\section*{Solution: ellipticity and crystal field from the hole splitting}

\textbf{Model and data.} Prolate wurtzite CdSe nanocrystals are modelled as spheroids with semiaxis $c$ along the hexagonal axis and $b$ across it. Their ellipticity $\mu=c/b-1$ is the same at all sizes, and $R=(b^2c)^{1/3}$. Hole energies count positive into the valence band, and
\begin{equation}
\Delta=E_{|M|=1/2}-E_{|M|=3/2}
\end{equation}
is the splitting of the $1S_{3/2}$ hole level. The values below were made for this exercise and rounded as data are.

\begin{center}
\begin{tabular}{l|cccc}
$R$ (nm) & 1.6 & 2.0 & 2.5 & 3.2\\
$\Delta$ (meV) & $-14.3$ & $-1.4$ & $6.4$ & $11.1$
\end{tabular}
\end{center}

Each $\Delta$ has an independent standard error $\sigma=0.5$ meV. The radii share one relative scale error $\varepsilon$ of standard deviation $0.01$, independent of the errors in $\Delta$. The assumed masses are $m_h=1.0\,m_0$ (heavy hole, $m_0$ the free-electron mass) and $m_l=\beta m_h$ with $\beta=0.25$. Wanted are $\mu$, the crystal-field splitting $\Delta_{\rm cf}$ and the radius $R_0$ at which $\Delta=0$.

\subsection*{(a) The spherical level}

In the spherical approximation, with hard walls and angular momentum $J=3/2$,
\begin{equation}
H_0=\tfrac12\left[A p^2-B(\mathbf p\cdot\mathbf J)^2\right],\quad
A-\tfrac94B=\frac1{m_h},\quad A-\tfrac14B=\frac1{m_l}.
\end{equation}
For a unit vector $\mathbf n$ let $S(\mathbf n)=(\mathbf n\cdot\mathbf J)^2-\frac54$. It equals $+1$ on heavy and $-1$ on light states, so $S^2=1$. Averaging plane waves over their directions gives $\langle e^{i\mathbf k\cdot\mathbf r}\rangle=j_0(kr)$ and $\langle e^{i\mathbf k\cdot\mathbf r}S(\hat{\mathbf k})\rangle=-j_2(kr)S(\hat{\mathbf r})$. Heavy and light waves therefore combine, with $\rho=r/R$ and $\chi_M$ the spinor of $J_z=M$, to
\begin{equation}
\Psi_M=\frac{f(\rho)+g(\rho)S(\hat{\mathbf r})}{\sqrt{4\pi R^3}}\,\chi_M,\qquad
\begin{aligned}
f&=C[j_0(\varphi\rho)-\eta j_0(q\rho)],\\
g&=-C[j_2(\varphi\rho)+\eta j_2(q\rho)],
\end{aligned}
\end{equation}
where $q=\sqrt\beta\,\varphi$, $\eta=j_0(\varphi)/j_0(q)$ and $\int_0^1(f^2+g^2)\rho^2d\rho=1$. The choice of $\eta$ makes $f(1)=0$; $g(1)=0$ requires
\begin{equation}
j_0(\varphi)j_2(q)+j_2(\varphi)j_0(q)=0,\qquad E=\frac{\hbar^2\varphi^2}{2m_hR^2}.
\end{equation}
For the assumed $\beta$ the root is $\varphi=4.750$.

\subsection*{(b) Shape splitting}

To first order in $\mu$, the map $\mathbf r\to\mathbf r+\mu\boldsymbol\xi$ with $\boldsymbol\xi=(-x,-y,2z)/3$ carries the sphere into the spheroid of equal volume. It adds $\mu V$ to $H_0$, with $V=[\boldsymbol\xi\cdot\nabla,H_0]$. Write $H_0=-\hbar^2\sum h_{ij}\partial_i\partial_j$. Since $\Psi=0$ on the wall, two integrations by parts leave
\begin{equation}
\langle V\rangle=-\hbar^2\oint(\boldsymbol\xi\cdot\mathbf n)\,
(\partial_n\Psi)^\dagger h_{nn}\,\partial_n\Psi\,dS .
\end{equation}
Here $h_{nn}$ is $1/(2m_h)$ on heavy and $1/(2m_l)$ on light states. Define, at $\rho=1$,
\begin{equation}
a_h=\frac{(f'+g')^2}{m_h},\qquad a_l=\frac{(f'-g')^2}{m_l}.
\end{equation}
With $\chi_M^\dagger S\chi_M=s_MP_2(\cos\theta)$, where $s_M=+1$ for $|M|=3/2$ and $-1$ for $|M|=1/2$, and with $\boldsymbol\xi\cdot\mathbf n=\frac23RP_2$, the surface integral gives
\begin{equation}
\langle V\rangle_M=-s_M\frac{\hbar^2}{30R^2}(a_h-a_l).
\end{equation}
The same surface formula with $\boldsymbol\xi=\mathbf r$ describes a dilation. It must give $-2E$ because $E\propto R^{-2}$, hence $E=\hbar^2(a_h+a_l)/(8R^2)$. Dividing,
\begin{equation}
\Delta_{\rm sh}=2\mu\,u(\beta)E,\qquad
u=\frac4{15}\,\frac{a_h-a_l}{a_h+a_l}.
\end{equation}
The recurrence $j_2'(z)=j_1(z)-3j_2(z)/z$ and $g(1)=0$ yield $f'+g'=-2C\varphi j_1(\varphi)$ and $f'-g'=2C\eta qj_1(q)$. With $t(z)=j_1(z)/j_0(z)$,
\begin{equation}
u(\beta)=\frac4{15}\,\frac{t(\varphi)^2-t(q)^2}{t(\varphi)^2+t(q)^2}.
\end{equation}

\emph{Checks.} For $\beta\to0$, $t(q)\to0$ and $j_2(\varphi)\to0$, so $u\to4/15$. For $\beta\to1$, $\varphi,q\to\pi$ and $\eta\to-1$, so $u\to0$. Setting $t(\varphi)=t(q)$ in the boundary condition, written as $3t(\varphi)/\varphi+3t(q)/q=2$, locates a sign change at $\beta=0.141$. The assumed $\beta$ lies above it, and $u=-0.252$: a prolate shape lowers $\Delta$.

\subsection*{(c) Crystal field and fit}

The crystal field $-\frac12\Delta_{\rm cf}(J_z^2-\frac54)$ is also taken to first order. The angular mean of $S$ is zero. In $S\chi_M$, the component $\chi_M$ has mean weight $1/5$, $\chi_{-M}$ has none, and the other $|J_z|$ has $4/5$. The $g^2$ part thus enters with factor $\frac15-\frac45=-\frac35$:
\begin{equation}
\Delta=D+\frac{K}{R^2},\quad D=v\Delta_{\rm cf},\quad
v=\int_0^1\left(f^2-\tfrac35g^2\right)\rho^2d\rho,\quad
K=\mu u\varphi^2\frac{\hbar^2}{m_h}.
\end{equation}
Here $v=0.884$. With $x_i=R_i^{-2}$, mean $\bar x$ and $Q=\sum(x_i-\bar x)^2$, least squares gives
\begin{equation}
K=\frac{\sum(x_i-\bar x)\Delta_i}{Q}=-87.3\ \mathrm{meV\,nm^2},\qquad
D=\bar\Delta-K\bar x=20.0\ \mathrm{meV}.
\end{equation}
Every residual is smaller than $\sigma$. The parameters follow:
\begin{equation}
\mu=\frac{m_hK}{\hbar^2u\varphi^2}=0.202,\quad
\Delta_{\rm cf}=\frac Dv=22.7\ \mathrm{meV},\quad
R_0=\sqrt{-\frac KD}=2.09\ \mathrm{nm}.
\end{equation}

At what radius does the crystal field balance the prolate shape? The plot shows the four data and the fitted $\Delta=D+K/R^2$ against $R$, with $K=-87.3\ \mathrm{meV\,nm^2}$ and $D=20.0\ \mathrm{meV}$ held fixed. The curve crosses zero at $R_0=2.09\ \mathrm{nm}$: the shape term prevails in smaller crystals, and the crystal field in larger ones, where $\Delta$ rises towards $D$.

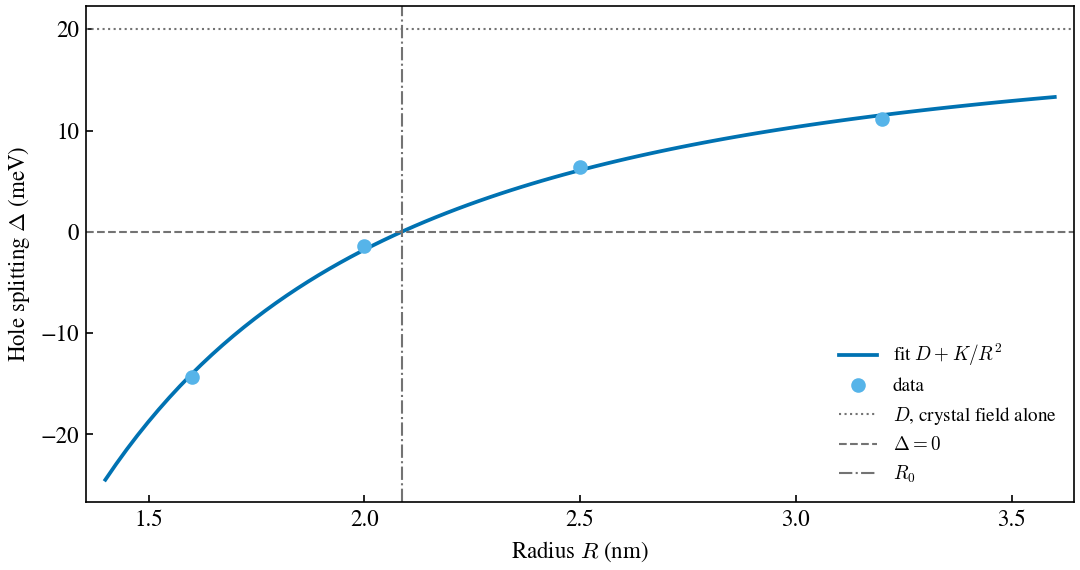

\subsection*{(d) Errors}

$K$ and $D$ are linear in the $\Delta_i$, so
\begin{equation}
\sigma_K^2=\frac{\sigma^2}{Q},\quad
\sigma_D^2=\sigma^2\left(\frac14+\frac{\bar x^2}{Q}\right),\quad
\mathrm{cov}(K,D)=-\frac{\sigma^2\bar x}{Q}.
\end{equation}
From $2\,\delta R_0/R_0=\delta K/K-\delta D/D$, the linearised error of $R_0$ due to the $\Delta_i$ is
\begin{equation}
\frac{\sigma_{R_0}^2}{R_0^2}=\frac14\left[\frac{\sigma_K^2}{K^2}+\frac{\sigma_D^2}{D^2}-\frac{2\,\mathrm{cov}(K,D)}{KD}\right].
\end{equation}
This is $\sigma_{R_0}=0.013$ nm. Because $KD<0$ and the covariance is negative, the correlation reduces it.

A common factor $1+\varepsilon$ on all radii multiplies $K$ by $(1+\varepsilon)^2$ and leaves $D$ unchanged. To first order $\mu$ shifts by the fraction $2\varepsilon$ and $R_0$ by $\varepsilon$. Adding independent variances:

\begin{center}
\begin{tabular}{l|cc}
 & value & standard error\\ \hline
$\mu$ & 0.202 & 0.0066\\
$\Delta_{\rm cf}$ (meV) & 22.7 & 0.64\\
$R_0$ (nm) & 2.09 & 0.025
\end{tabular}
\end{center}

These errors hold at fixed $m_h$ and $\beta$. The slope $K$ fixes the product $\mu u\varphi^2/m_h$, so $\mu$ is conditional on both assumed masses, whereas $R_0$ depends on neither.

\subsection*{(e) Size at cancellation}

A wurtzite cell of volume $\frac{\sqrt3}2a_w^2c_w$ holds two formula units. With the compiled lattice constants $a_w=4.2985$ \AA\ and $c_w=7.0152$ \AA\ (PVEducation), taken to hold in the nanocrystal,
\begin{equation}
N_0=\frac{4\pi R_0^3/3}{\sqrt3\,a_w^2c_w/4}=678
\end{equation}
formula units, with standard error $3N_0\sigma_{R_0}^{\rm tot}/R_0=24$, where $\sigma_{R_0}^{\rm tot}$ is the tabulated error. At this size the crystal field and the prolate shape cancel in the model.